Dear colleague,

The first calculation in this letter is **wrong**: it finds the probability that your electron stays in the middle dot by multiplying independent two-state probabilities. Its failure at slow sweeps leads us to the correct result.

## The model

Take one electron in a linear triple quantum dot, with charge states $|L\rangle=(1,0,0)$, $|0\rangle=(0,1,0)$ and $|R\rangle=(0,0,1)$. I assume coherent evolution within these three states, constant real tunnel couplings from the middle dot to each neighbour, and no direct coupling between the outer dots. Energies are counted from that of $|0\rangle$. Your gates tilt the array linearly in time, so that $|L\rangle$ rises, $|R\rangle$ falls, and the three uncoupled energies meet at $t=0$.

This is the case $N=2$ of the bow-tie Hamiltonian

$$H(t)=\sum_{j=1}^{N}\Big[\beta_j t\,|j\rangle\langle j|+V_j\big(|0\rangle\langle j|+|j\rangle\langle 0|\big)\Big],\tag{1}$$

with nonzero slopes $\beta_j$. The system starts in $|0\rangle$ at $t=-\infty$, and $P_{00}$ is the probability of finding it there at $t=+\infty$. Define

$$p_j=\exp\left(-\frac{\pi V_j^2}{\hbar|\beta_j|}\right),\qquad X_+=\prod_{\beta_j>0}p_j,\qquad X_-=\prod_{\beta_j<0}p_j,$$

with an empty product equal to 1. In your array $X_+=p_L$ and $X_-=p_R$. I call the array symmetric when $V_L=V_R=V$ and $\beta_L=-\beta_R=\beta>0$, so that $p_L=p_R=p$.

## The wrong attempt

For an isolated pair $|0\rangle,|j\rangle$, the Landau–Zener formula gives the probability $p_j^2$ of staying in $|0\rangle$. The electron, so the argument goes, has to survive every crossing, and the crossings are independent. Hence

$$P_{00}^{\rm wrong}=\prod_j p_j^2=(X_+X_-)^2.\qquad\textbf{(wrong)}\tag{2}$$

For the symmetric array this is $p^4$, which tends to zero as $\beta\to0$. A slow sweep would empty the middle dot.

## The symptom

The symmetric Hamiltonian has the eigenvalues $0$ and $\pm\sqrt{\beta^2t^2+V_L^2+V_R^2}$. The eigenvector of zero energy is

$$|D(t)\rangle=\frac{\beta t\,|0\rangle-V|L\rangle+V|R\rangle}{\sqrt{\beta^2t^2+V_L^2+V_R^2}}.\tag{3}$$

It runs from $-|0\rangle$ at $t=-\infty$ to $+|0\rangle$ at $t=+\infty$, and its distance from the other levels never falls below $|V|\sqrt{2}$. By the adiabatic theorem, a slow sweep carries the electron along this state and returns it to the middle dot with amplitude $-1$. Thus $P_{00}\to1$ in the very limit where (2) gives zero.

## The faulty line

The Landau–Zener factors are right for isolated pairs; the fault is their multiplication in (2). That step supposes that each crossing is over before the next begins, and that amplitude which has left $|0\rangle$ does not come back. In (1), however, all crossings are centred on the same instant. State (3) displays the return: at $t=0$ it lies wholly in the outer dots, and afterwards it flows back to the middle one. We must solve for the amplitudes with all couplings acting together.

## The mended derivation

**Halving the sweep.** Let $U(t)$ propagate from time $0$ to time $t$, and put $\Theta=2|0\rangle\langle0|-1$. Since $\Theta H(t)\Theta=-H(-t)$, the operators $U(-t)$ and $\Theta U(t)\Theta$ obey the same equation with the same initial value, and are equal. The propagator from $-T$ to $T$ is therefore $U(T)\Theta U(T)^\dagger\Theta$. Its $00$ element, as $T\to\infty$, is

$$S_{00}=2Q-1,\qquad Q=\lim_{T\to\infty}|\langle0|U(T)|0\rangle|^2.\tag{4}$$

It remains to find $Q$, the survival probability for a start at the crossing point.

**Solving the half sweep.** The amplitudes obey

$$i\hbar\dot c_0=\sum_jV_jc_j,\qquad i\hbar\dot c_j=\beta_jt\,c_j+V_jc_0.$$

For $t>0$ set $s=t^2/2\hbar$ and try

$$c_0=t\int_C A(\omega)e^{-i\omega s}\,d\omega,\qquad c_j=V_j\int_C\frac{A(\omega)}{\omega-\beta_j}e^{-i\omega s}\,d\omega.$$

The path $C$ runs from left to right above the points $0$ and $\beta_j$. Its ends bend downward, so the integrals converge and integration by parts leaves no boundary terms. The equations for $c_j$ hold identically. After one integration by parts, the equation for $c_0$ holds if

$$-i\hbar\left(A+2\omega\frac{dA}{d\omega}\right)=A\sum_j\frac{V_j^2}{\omega-\beta_j}.$$

A solution, with principal branches in the upper half-plane, is

$$A=\omega^{-1/2}\prod_j\left(1-\frac{\beta_j}{\omega}\right)^{i\kappa_j},\qquad\kappa_j=\frac{V_j^2}{2\hbar\beta_j}.\tag{5}$$

Note that $\kappa_j$ carries the sign of the slope. Both limits of $c_0$ follow from Hankel's integral,

$$\int_C\omega^{-\nu}e^{-i\omega s}\,d\omega=\frac{2\pi e^{-i\pi\nu/2}}{\Gamma(\nu)}\,s^{\nu-1}.\tag{6}$$

**The start.** The integrand of $c_j$ at $t=0$ falls as $|\omega|^{-3/2}$. We may straighten the path and close it in the upper half-plane, which contains no singularity, so $c_j(0)=0$. In $c_0$, the limit $t\to0$ selects large $\omega$, where $A\to\omega^{-1/2}$. Equation (6) with $\nu=1/2$ gives $|c_0(0)|^2=8\pi\hbar$. Our solution is thus a constant multiple of $U(t)|0\rangle$.

**The end.** At large $t$ each singular point contributes separately. Near $\beta_j$, $A$ varies as an imaginary power of $\omega-\beta_j$; by (6), its contribution to $c_0$ is of order $t/s$ and vanishes. Near the origin,

$$A\to K\omega^{-1/2-i\kappa},\qquad\kappa=\sum_j\kappa_j.$$

Just above the real axis at small positive $\omega$, the factor $1-\beta_j/\omega$ has argument $\pi$ for a positive slope and $0$ for a negative one. Hence $|K|^2=\prod_{\beta_j>0}e^{-2\pi\kappa_j}=X_+$. Using (6) with $\nu=1/2+i\kappa$ and $|\Gamma(1/2+i\kappa)|^2=\pi/\cosh\pi\kappa$, we obtain

$$|c_0(\infty)|^2=8\pi\hbar\,X_+e^{\pi\kappa}\cosh\pi\kappa.$$

Because $e^{2\pi\kappa}=X_-/X_+$, division by the initial value gives $Q=(X_++X_-)/2$. Equation (4) then yields $S_{00}=X_++X_--1$, and

$$\boxed{P_{00}=(1-X_+-X_-)^2.}\tag{7}$$

This holds for any $N$ and any coupling strengths, under the premises of (1): coherent evolution, linear energies with one common crossing point, constant couplings and an infinite sweep. With slopes of both signs, a slow sweep gives $S_{00}\to-1$, as (3) demands.

The amplitude behind (2) differs from the correct one by

$$X_+X_--S_{00}=(1-X_+)(1-X_-).$$

The product is therefore right when all slopes share one sign. Your tilt supplies both signs.

## A check with spin 1

Identify $|L\rangle,|0\rangle,|R\rangle$ with $m=1,0,-1$. The symmetric Hamiltonian becomes $\beta t\,S_z+(V\sqrt{2})S_x$, with dimensionless spin-1 matrices. By Majorana's theorem, the evolution is the same rotation as for a spin 1/2 in the same field. That spin has slope difference $\beta$ and coupling $V/\sqrt2$, so its Landau–Zener survival probability is $p=\cos^2(\theta/2)$, where $\theta$ is the angle through which the rotation tips the $z$ axis. The $m=0$ amplitude of spin 1 is $\cos\theta=2p-1$. Thus $P_{00}=(1-2p)^2$, in agreement with (7).

## The size of the error

Take a symmetric model array with an assumed coupling $V$ = 0.01 meV and the assumed sweep rates below. All the numbers belong to this model.

| $\beta$ (meV/ns) | $p$ | Wrong: $p^4$ | Correct: $(1-2p)^2$ |
|---|---|---|---|
| 5 | 0.909 | 0.683 | 0.669 |
| 1 | 0.620 | 0.148 | 0.0580 |
| 0.5 | 0.385 | 0.0220 | 0.0529 |
| 0.2 | 0.0920 | 7.15 × 10⁻⁵ | 0.666 |
| 0.1 | 0.00846 | 5.11 × 10⁻⁹ | 0.966 |

Fast sweeps hide the slip. With $a=\pi V^2/\hbar\beta$, the wrong result expands as $1-4a+8a^2+\dots$ and the correct one as $1-4a+6a^2+\dots$, so they agree to first order. At any rate the difference is

$$p^4-(1-2p)^2=(1-p)^2(p^2+2p-1).$$

It changes sign at $p=\sqrt2-1$, here at $\beta$ = 0.542 meV/ns. The product is too large for faster sweeps and too small for slower ones. At 0.2 meV/ns it is too small by a factor of 9300.

To tell the two apart, record the final occupation of the middle dot while lowering the sweep rate. Equation (2) predicts a steady fall to zero. Equation (7) predicts a zero at $p=1/2$, that is, at $\beta=\pi V^2/(\hbar\ln2)$ = 0.689 meV/ns, where the product gives $1/16$, followed by a rise toward full occupation.

How far must you slow the sweep before the two predictions part? The plot shows both against $\beta$ for the symmetric array with $V$ = 0.01 meV: they nearly coincide at 5 meV/ns and above, but are clearly apart by 1 meV/ns. As the sweep slows further, the correct curve touches zero at 0.689 meV/ns, crosses the wrong one at 0.542 meV/ns and climbs back toward 1, while the product keeps falling.

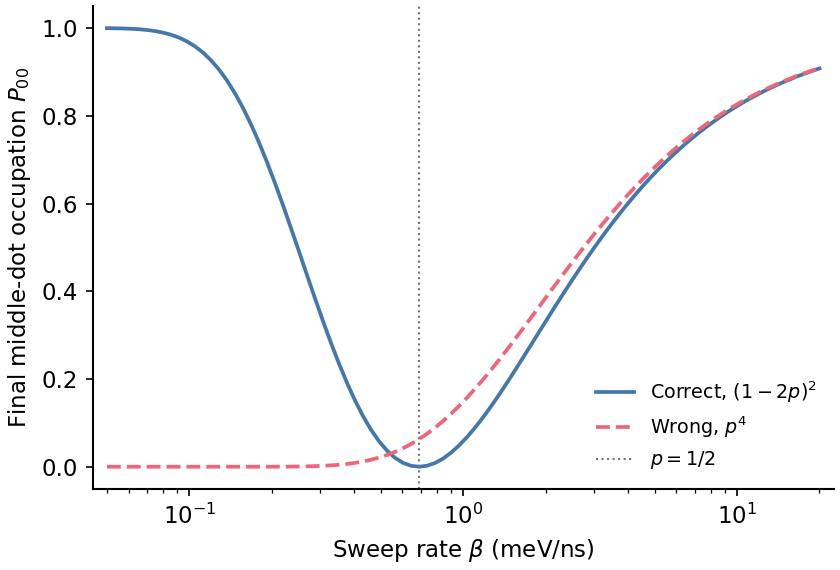

